Precursor-mediated sticking: inferring the parameters and their errors

Problem

A beam of O₂ of fixed energy and direction strikes a clean Pt(111) surface. The initial sticking probability s₀, the fraction of incident molecules that chemisorb dissociatively in the limit of zero coverage, is read at four surface temperatures T. The readings sᵢ are made for the exercise, so the parameters inferred from them belong to the model below and not to real platinum.

| i | Tᵢ (K) | sᵢ |
|---|---|---|
| 1 | 150 | 0.281 |
| 2 | 240 | 0.161 |
| 3 | 600 | 0.0321 |
| 4 | 350 | 0.0797 |

Each reading has an independent relative error of zero mean and standard deviation σ = 3%. From readings 1 to 3, find the trapping probability, the difference between the activation energies for desorption and dissociation, and the ratio of their prefactors, each with its error. Test the result against reading 4, and find how systematic errors shift it.

The model

A fraction α of the incident molecules, taken to be independent of T, is trapped in a molecular precursor state. The rest are reflected. A trapped molecule comes to the surface temperature, meets no other adsorbate, and either dissociates irreversibly or desorbs. The two steps are of first order, with rate constants

k_a = ν_a exp(−E_a/k_BT),  k_d = ν_d exp(−E_d/k_BT).

Here k_B is Boltzmann's constant, the prefactors and activation energies are constants, and both energies are measured from the precursor level.

A molecule trapped at time zero is still in the precursor state at time t with probability exp[−(k_a + k_d)t]. Multiplying by k_a and integrating over all t gives the probability k_a/(k_a + k_d) that it dissociates. With r = ν_d/ν_a and Δ = E_d − E_a,

s₀ = α/[1 + r exp(−Δ/k_BT)].  (1)

Let p = k_d/(k_a + k_d) = 1 − s₀/α be the probability that a trapped molecule desorbs. Differentiating (1) gives

d ln s₀/dT = −pΔ/(k_BT²).  (2)

Since p is positive, sticking falls with surface temperature when E_d > E_a and rises when E_d < E_a. The falling readings therefore indicate Δ > 0.

Equation (1) is unchanged if the same energy is added to E_a and E_d, or if both prefactors are multiplied by the same factor. Sticking data can thus determine α, r and Δ, but not the separate energies or prefactors.

Inversion

The first three temperatures are equally spaced in 1/T:

1/T₁ − 1/T₂ = 1/T₂ − 1/T₃ = 1/Θ,  Θ = 400 K.

Define yᵢ = 1/sᵢ, L = Δ/(k_BΘ) and q = exp L. By (1),

yᵢ = 1/α + wᵢ,  wᵢ = (r/α) exp(−LΘ/Tᵢ),

so that w₂ = qw₁ and w₃ = q²w₁. The constant 1/α drops out of the differences d₁ = y₂ − y₁ = (q − 1)w₁ and d₂ = y₃ − y₂ = q(q − 1)w₁. Their ratio gives the energy difference:

q = d₂/d₁,  Δ = k_BΘ ln q.  (3)

Subtracting w₁ = d₁/(q − 1) from y₁ gives the trapping probability:

1/α = (y₁y₃ − y₂²)/(y₁ − 2y₂ + y₃).  (4)

The relation αy₃ − 1 = r exp(−LΘ/T₃) then gives the prefactor ratio:

ln r = ln(αy₃ − 1) + LΘ/T₃.  (5)

This solution is unique. It is admissible if d₁ and d₂ have the same sign (q > 0), if d₂ > d₁ (w₁ > 0), and if (4) yields 0 < α ≤ 1.

The readings give y₁ = 3.559, y₂ = 6.211 and y₃ = 31.15, hence d₁ = 2.652, d₂ = 24.94 and q = 9.40. Equations (3) to (5) yield Δ = 77.2 meV, α = 0.308 and r = 38.3, and all three conditions are met.

The slope of an Arrhenius plot of s₀ itself is a different quantity. By (2), d ln s₀/d(1/k_BT) = pΔ, so a chord of that plot returns Δ times the mean of p over its interval of 1/T. The chord through readings 2 and 3 gives k_BΘ ln(s₂/s₃) = 55.6 meV, which is smaller than Δ.

Propagation of random errors

Let εᵢ = δsᵢ/sᵢ be the relative error of reading i. All error formulas below are taken to first order in the εᵢ, so δyᵢ = −yᵢεᵢ.

From L = ln d₂ − ln d₁ and d₂ = qd₁,

δL = [q δy₁ − (q + 1) δy₂ + δy₃]/d₂.

The derivatives of the right side of (4) with respect to y₁, y₂ and y₃ are d₂², −2d₁d₂ and d₁², each divided by (d₂ − d₁)². Therefore

δ(1/α) = [q² δy₁ − 2q δy₂ + δy₃]/(q − 1)².

In (5), αy₃/(αy₃ − 1) = 1/p₃, where pᵢ denotes p at Tᵢ. Hence

δ ln r = (δ ln α − ε₃)/p₃ + (Θ/T₃) δL.

Write these three results as sums over i = 1, 2, 3:

δ ln α = Σ aᵢεᵢ,  δL = Σ bᵢεᵢ,  δ ln r = Σ cᵢεᵢ.  (6)

The sensitivity coefficients are

(a₁, a₂, a₃) = α (q²y₁, −2qy₂, y₃)/(q − 1)²,

(b₁, b₂, b₃) = (−qy₁, (q + 1)y₂, −y₃)/d₂,

cᵢ = (aᵢ − δᵢ₃)/p₃ + (Θ/T₃)bᵢ,

with δᵢ₃ equal to 1 for i = 3 and 0 otherwise. Their values are:

| i | aᵢ | bᵢ | cᵢ |
|---|---|---|---|
| 1 | 1.37 | -1.34 | 0.64 |
| 2 | -0.51 | 2.59 | 1.16 |
| 3 | 0.14 | -1.25 | -1.80 |

The coldest reading has the largest weight in α, the middle one in Δ, and the hottest one in r.

For independent errors the variances add. The standard deviations of α, Δ and r are thus ασ(Σ aᵢ²)^(1/2), k_BΘσ(Σ bᵢ²)^(1/2) and rσ(Σ cᵢ²)^(1/2), and the inferred parameters are

α = 0.308 ± 0.014,

E_d − E_a = (77.2 ± 3.3) meV,

ν_d/ν_a = 38.3 ± 2.6.

The three errors come from the same readings and are correlated. By (6), the correlation coefficient of Δ and ln r is Σ bᵢcᵢ/(Σ bᵢ² Σ cᵢ²)^(1/2) = 0.62. Replacing cᵢ by aᵢ gives -0.71 for Δ and ln α.

Test against the fourth reading

At T₄, equation (1) predicts ŝ₄ = 0.0779, with p₄ = 1 − ŝ₄/α = 0.747. Varying the parameters in (1) gives

δ ln ŝ₄ = δ ln α − p₄[δ ln r − (Θ/T₄) δL] = Σ gᵢεᵢ,

gᵢ = aᵢ − p₄[cᵢ − (Θ/T₄)bᵢ].

The relative standard deviation of the prediction is σ(Σ gᵢ²)^(1/2) = 2.9%. Treating the three parameter errors as independent would instead give 10.5%, more than three times as much, because it omits their partial cancellation.

Reading 4 did not enter the inversion, so its error is independent of that of the prediction. The residual ln(s₄/ŝ₄) therefore has standard deviation σ(1 + Σ gᵢ²)^(1/2) = 4.2%. Its value is 2.3%, so reading 4 agrees with the model within one standard deviation.

The surface temperature $T$ is varied in the plot of equation (1), with the parameters held at their inferred values α = 0.308, Δ = 77.2 meV and r = 38.3. On a cold surface nearly every trapped molecule dissociates and s₀ approaches α, while on a warmer one desorption takes over and s₀ falls. The curve passes through readings 1 to 3 by construction, so only its closeness to reading 4, at 350 K, tests the model.

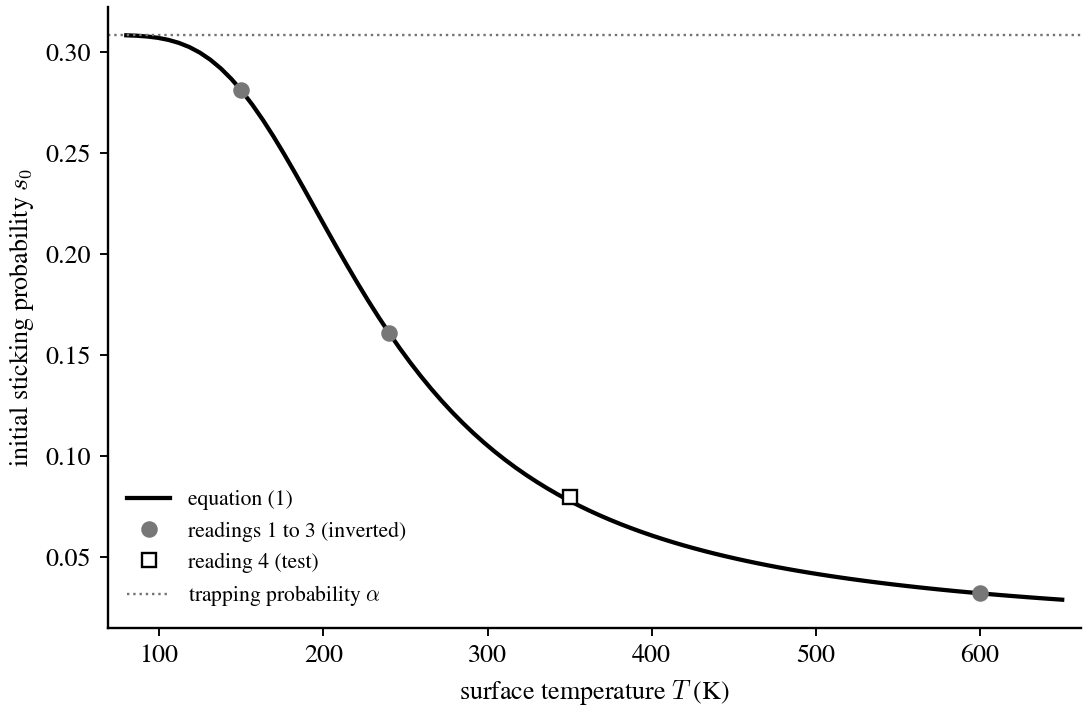

Systematic errors

Equations (6) also apply to errors that are shared among the readings.

A wrong calibration of the incident flux multiplies all sᵢ by one factor. This leaves q and αy₃ unchanged, so the factor passes wholly into α and affects neither Δ nor r. Correspondingly, Σ aᵢ = 1 and Σ bᵢ = Σ cᵢ = 0.

If each true temperature exceeds the stated one by τ, equation (2) gives εᵢ = −τpᵢΔ/(k_BTᵢ²). For an assumed offset τ = 2 K, the inferred Δ is displaced by k_BΘ Σ bᵢεᵢ = −0.81 meV, smaller in magnitude than its random error.

Finally, relax the premise of constant trapping and let α vary as (T/T₂)^(−n), with an assumed exponent n = 0.1. Relative to a constant α, the readings change by εᵢ = −n ln(Tᵢ/T₂). An analysis that still treats α as constant then overestimates Δ by k_BΘ Σ bᵢεᵢ = 1.8 meV. The residual at T₄ changes by ε₄ − Σ gᵢεᵢ = 1.2%, which is less than its standard deviation. The agreement of reading 4 therefore does not exclude a variation of α of this size, and the quoted error of E_d − E_a is conditional on the premise that α is constant.